\section{Equivalent soak time of furnace ramps}
\label{app:ramps}

A linear ramp at rate $R$ to or from a peak temperature $T_0$ diffuses a dopant as far as an additional soak at $T_0$ of duration $kT_0^2/(RE_a)$, to leading order in $kT_0/E_a$. A symmetric pair of ramps therefore adds $2kT_0^2/(RE_a)$ to the soak time. The derivation below includes bounds on the remainder and ends with a drive-in of a phosphorus emitter.

\subsection{Premises and conventions}

Temperatures $T$ in the formulas are absolute, $k$ is the Boltzmann constant, and $R>0$ is the magnitude of the ramp rate. The premises are as follows.
\begin{enumerate}
\item The dopant was deposited beforehand. During the cycle it neither enters nor leaves the silicon, and the surface $x=0$ does not move.
\item The wafer temperature is uniform and equals the programmed temperature $T(t)$.
\item The diffusivity is independent of concentration and follows the Arrhenius law
\begin{equation}
D(T)=D_0\,e^{-E_a/(kT)},
\label{eq:arrhenius}
\end{equation}
with constant $D_0>0$ and $E_a>0$ between the start temperature $T_s$ and $T_0$.
\item The cycle has three segments: a rise from $T_s$ to $T_0$ at rate $R$, a soak of duration $t_s$ at $T_0$, and a fall from $T_0$ to $T_s$ at rate $R$. Here $0<T_s<T_0$.
\end{enumerate}

The concentration $C(x,t)$ of the diffused dopant in the half-space $x>0$ then obeys
\begin{equation}
\frac{\partial C}{\partial t}=D\bigl(T(t)\bigr)\frac{\partial^2 C}{\partial x^2},
\qquad
\left.\frac{\partial C}{\partial x}\right|_{x=0}=0,
\qquad
C\to 0\ \text{ as }\ x\to\infty .
\label{eq:diffusion}
\end{equation}
The diffusivity stands outside the spatial derivatives because it depends on time alone.

\subsection{Reduction to a thermal budget}

Define the accumulated thermal budget
\begin{equation}
\tau(t)=\int_0^t D\bigl(T(t')\bigr)\,dt' .
\label{eq:tau}
\end{equation}
Since $d\tau/dt=D>0$, $\tau$ increases strictly with $t$ and can replace it as the independent variable. The chain rule gives
\begin{equation}
\frac{\partial C}{\partial t}
=\frac{d\tau}{dt}\,\frac{\partial C}{\partial \tau}
=D\bigl(T(t)\bigr)\frac{\partial C}{\partial\tau}.
\end{equation}
Insertion into Eq.~(\ref{eq:diffusion}) and division by $D$ leave
\begin{equation}
\frac{\partial C}{\partial\tau}=\frac{\partial^2C}{\partial x^2}.
\label{eq:scaled}
\end{equation}
The two boundary conditions contain neither $t$ nor $D$, and the initial profile is unchanged because $\tau(0)=0$. The temperature history has thus disappeared from the problem. Two cycles that start from the same profile and end with the same value of $\tau$ produce the same final profile.

Let $B$ be the value of $\tau$ at the end of the cycle. An isothermal treatment at $T_0$ of duration $t_{\mathrm{eq}}$ has the budget $D(T_0)t_{\mathrm{eq}}$. It produces the same profile as the cycle if
\begin{equation}
t_{\mathrm{eq}}=\frac{B}{D(T_0)} .
\label{eq:teqdef}
\end{equation}
This defines the equivalent soak time. The soak segment contributes $t_s$ to it, and the ramps contribute the rest.

\subsection{Integral over one ramp}

On the rising ramp $dt=dT/R$, so its budget is
\begin{equation}
B_r=\frac1R\int_{T_s}^{T_0}D(T)\,dT .
\label{eq:ramp}
\end{equation}
On the falling ramp $dt=-dT/R$ and the temperature runs from $T_0$ to $T_s$. Reversing the limits removes the minus sign, and the same $B_r$ results.

Introduce the dimensionless quantities
\begin{equation}
x_0=\frac{E_a}{kT_0},
\qquad
s=\frac{E_a}{kT}-\frac{E_a}{kT_0},
\qquad
S=\frac{E_a}{kT_s}-\frac{E_a}{kT_0}.
\label{eq:vars}
\end{equation}
The variable $s$ measures how far $D$ has fallen below its peak value, since Eq.~(\ref{eq:arrhenius}) gives
\begin{equation}
D(T)=D(T_0)\,e^{-s}.
\end{equation}
Solving the definition of $s$ for $T$ and differentiating gives
\begin{equation}
T=\frac{T_0}{1+s/x_0},
\qquad
dT=-\frac{T_0}{x_0}\,\frac{ds}{(1+s/x_0)^2}.
\end{equation}
The limits $T=T_s$ and $T=T_0$ become $s=S$ and $s=0$. The minus sign in $dT$ puts these limits in ascending order. With $T_0/x_0=kT_0^2/E_a$, Eq.~(\ref{eq:ramp}) becomes
\begin{equation}
B_r=D(T_0)\,\frac{kT_0^2}{RE_a}\,J,
\qquad
J=\int_0^S\frac{e^{-s}}{(1+s/x_0)^2}\,ds .
\label{eq:J}
\end{equation}
No approximation has been made up to this point. What remains is to evaluate the number $J$.

\subsection{Leading order and remainder}

For $u>0$, direct multiplication gives
\begin{align}
(1+u)^2(1-2u)&=1-3u^2-2u^3<1,\\
(1+u)^2(1-2u+3u^2)&=1+4u^3+3u^4>1 .
\end{align}
Division by $(1+u)^2$ yields the two-sided bound
\begin{equation}
1-2u<\frac1{(1+u)^2}<1-2u+3u^2 .
\label{eq:ubound}
\end{equation}
Set $u=s/x_0$, multiply by $e^{-s}$ and integrate from $0$ to $S$. The required integrals are
\begin{equation}
\int_0^S e^{-s}ds=1-e^{-S},
\qquad
\int_0^S s\,e^{-s}ds=1-(1+S)e^{-S},
\qquad
\int_0^S s^2e^{-s}ds<2 .
\end{equation}
The last inequality holds because the integrand is positive and its integral from $0$ to $\infty$ equals 2. With the abbreviation
\begin{equation}
G=1-e^{-S}-\frac{2}{x_0}\left[1-(1+S)e^{-S}\right],
\end{equation}
the result is
\begin{equation}
G<J<G+\frac{6}{x_0^2}.
\label{eq:Jbounds}
\end{equation}

Now let $x_0\to\infty$ at a fixed ratio $T_s/T_0<1$. From Eq.~(\ref{eq:vars}),
\begin{equation}
S=x_0\left(\frac{T_0}{T_s}-1\right),
\end{equation}
so $S$ grows in proportion to $x_0$, and the terms with $e^{-S}$ vanish faster than any power of $1/x_0$. Equation~(\ref{eq:Jbounds}) then gives
\begin{equation}
J=1-\frac{2kT_0}{E_a}+O\!\left[\left(\frac{kT_0}{E_a}\right)^2\right].
\label{eq:Jexp}
\end{equation}
The leading term is $J=1$, and the budget of one ramp is
\begin{equation}
B_r\simeq D(T_0)\,\frac{kT_0^2}{RE_a}.
\label{eq:leading}
\end{equation}

A simpler estimate of the error applies at finite $x_0$ and $S$. The factor $(1+s/x_0)^{-2}$ is less than 1 for $s>0$, so $J<1-e^{-S}<1$. On the other side, $G>1-e^{-S}-2/x_0$. Together these give
\begin{equation}
0<1-J<\frac{2kT_0}{E_a}+e^{-S}.
\label{eq:error}
\end{equation}
The leading-order formula therefore overestimates the ramp budget, by a fraction of the leading term smaller than the right-hand side. The first term there comes from the curvature of $1/T$, the second from starting the ramp at $T_s$ instead of at a lower temperature.

Equation~(\ref{eq:leading}) can be read in terms of a temperature interval. The logarithmic slope of the diffusivity at the peak is
\begin{equation}
\left.\frac{d\ln D}{dT}\right|_{T_0}=\frac{E_a}{kT_0^2}\equiv\frac1{\Delta T}.
\label{eq:slope}
\end{equation}
The ramp counts as a soak at $T_0$ that lasts as long as the furnace needs to traverse $\Delta T$, namely $\Delta T/R$. The start temperature is absent from this leading term because the integrand in Eq.~(\ref{eq:J}) decays exponentially away from the peak.

\subsection{Complete cycle and recipe}

The total budget is $B=D(T_0)t_s+2B_r$. Division by $D(T_0)$ and use of Eq.~(\ref{eq:J}) give
\begin{equation}
t_{\mathrm{eq}}=t_s+\frac{2kT_0^2}{RE_a}\,J .
\label{eq:teqfull}
\end{equation}
To leading order this becomes
\begin{equation}
t_{\mathrm{eq}}\simeq t_s+t_{\mathrm{add}},
\qquad
t_{\mathrm{add}}=\frac{2kT_0^2}{RE_a}.
\label{eq:result}
\end{equation}
The prefactor $D_0$ has cancelled. The added time depends on the peak temperature, the ramp rate and the activation energy, but not on the soak time.

If the rates up and down are $R_u$ and $R_d$, Eq.~(\ref{eq:leading}) applies to each ramp separately, and
\begin{equation}
t_{\mathrm{add}}=\frac{kT_0^2}{E_a}\left(\frac1{R_u}+\frac1{R_d}\right).
\end{equation}

A recipe specified by an isothermal time $t_*$ at $T_0$ is converted to a ramped cycle by setting $t_{\mathrm{eq}}=t_*$:
\begin{equation}
t_s=t_*-t_{\mathrm{add}} .
\label{eq:recipe}
\end{equation}
A non-negative soak time requires $t_*\ge t_{\mathrm{add}}$. For symmetric ramps this sets the lower limit $R\ge 2kT_0^2/(E_at_*)$ on the ramp rate.

\subsection{Illustration: drive-in of a phosphorus emitter}

Consider a model solar emitter in which predeposited phosphorus is driven into a $p$-type silicon wafer. The cycle rises from 700~$^\circ$C to 850~$^\circ$C at 10~K/min, soaks for 30~min and returns at the same rate. The activation energy is assumed to be 3.6~eV. The concentration-independent diffusivity at the peak is assumed to be $D(T_0)=$ 1~nm$^2$/s.

With 0~$^\circ$C equal to 273.15~K, the peak temperature is 1123.15~K, which gives $x_0=$ 37.2 and $\Delta T=$ 30.2~K. Equation~(\ref{eq:result}) yields
\begin{equation}
t_{\mathrm{add}}=\frac{2\,\Delta T}{R}=6.04\ \mathrm{min},
\qquad
t_{\mathrm{eq}}\simeq 36.0\ \mathrm{min}.
\end{equation}
The two ramps together last 30~min by the clock.

Numerical integration of Eq.~(\ref{eq:J}) gives $J=$ 0.948, and hence an added time of 5.72~min. The leading-order value exceeds the integral by 5.2\% of itself, within the bound of 5.7\% from Eq.~(\ref{eq:error}). Keeping the next term of Eq.~(\ref{eq:Jexp}) gives 5.71~min.

The added time from the full integral is compared with its leading-order value in the figure as the start temperature varies, with the peak at 850~$^\circ$C, the ramp rate at 10~K/min and the activation energy at 3.6~eV held fixed. For starts far below the peak, the full result levels off slightly below the leading-order line. As the start temperature approaches the peak, the full result falls towards zero, while the leading-order value stays constant.

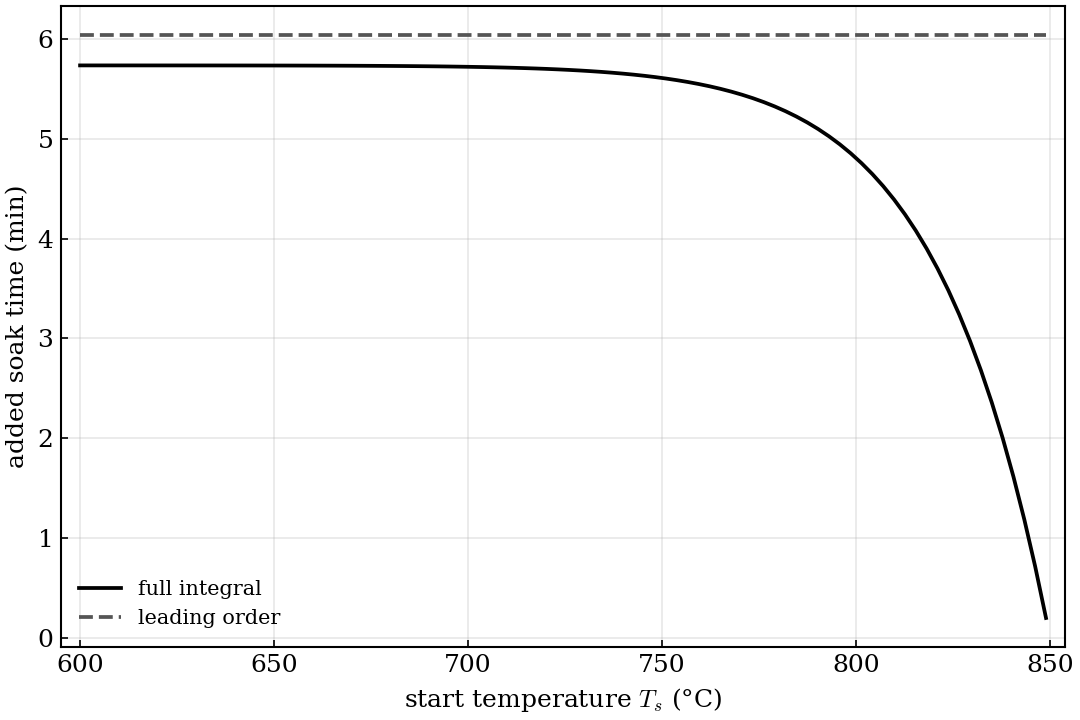

The effect on the junction depth follows from the profile. Let the initial phosphorus be a thin sheet at the surface with dose $Q$ per unit area. The solution of Eq.~(\ref{eq:scaled}) with zero flux at the surface is
\begin{equation}
C(x)=\frac{Q}{\sqrt{\pi B}}\,e^{-x^2/(4B)} .
\end{equation}
Its integral over $x>0$ equals $Q$, so the dose is conserved. The junction lies where $C$ equals the uniform acceptor concentration $C_B$ of the wafer. With $\ell=Q/C_B$, taking logarithms gives
\begin{equation}
x_j=2\sqrt{B\,\ln\frac{\ell}{\sqrt{\pi B}}},
\qquad
\ell>\sqrt{\pi B}.
\label{eq:xj}
\end{equation}
For an assumed $\ell=$ 0.1~cm, the soak alone gives $x_j=$ 261.5~nm. With the leading-order ramp budget included, $B=D(T_0)t_{\mathrm{eq}}$ and $x_j=$ 285.2~nm. The ramps deepen the junction of this model emitter by 23.7~nm.

If the intended treatment is an isothermal 30~min at the peak, Eq.~(\ref{eq:recipe}) shortens the programmed soak to 24.0~min. The ramps then supply the remaining 6.04~min of equivalent soak time.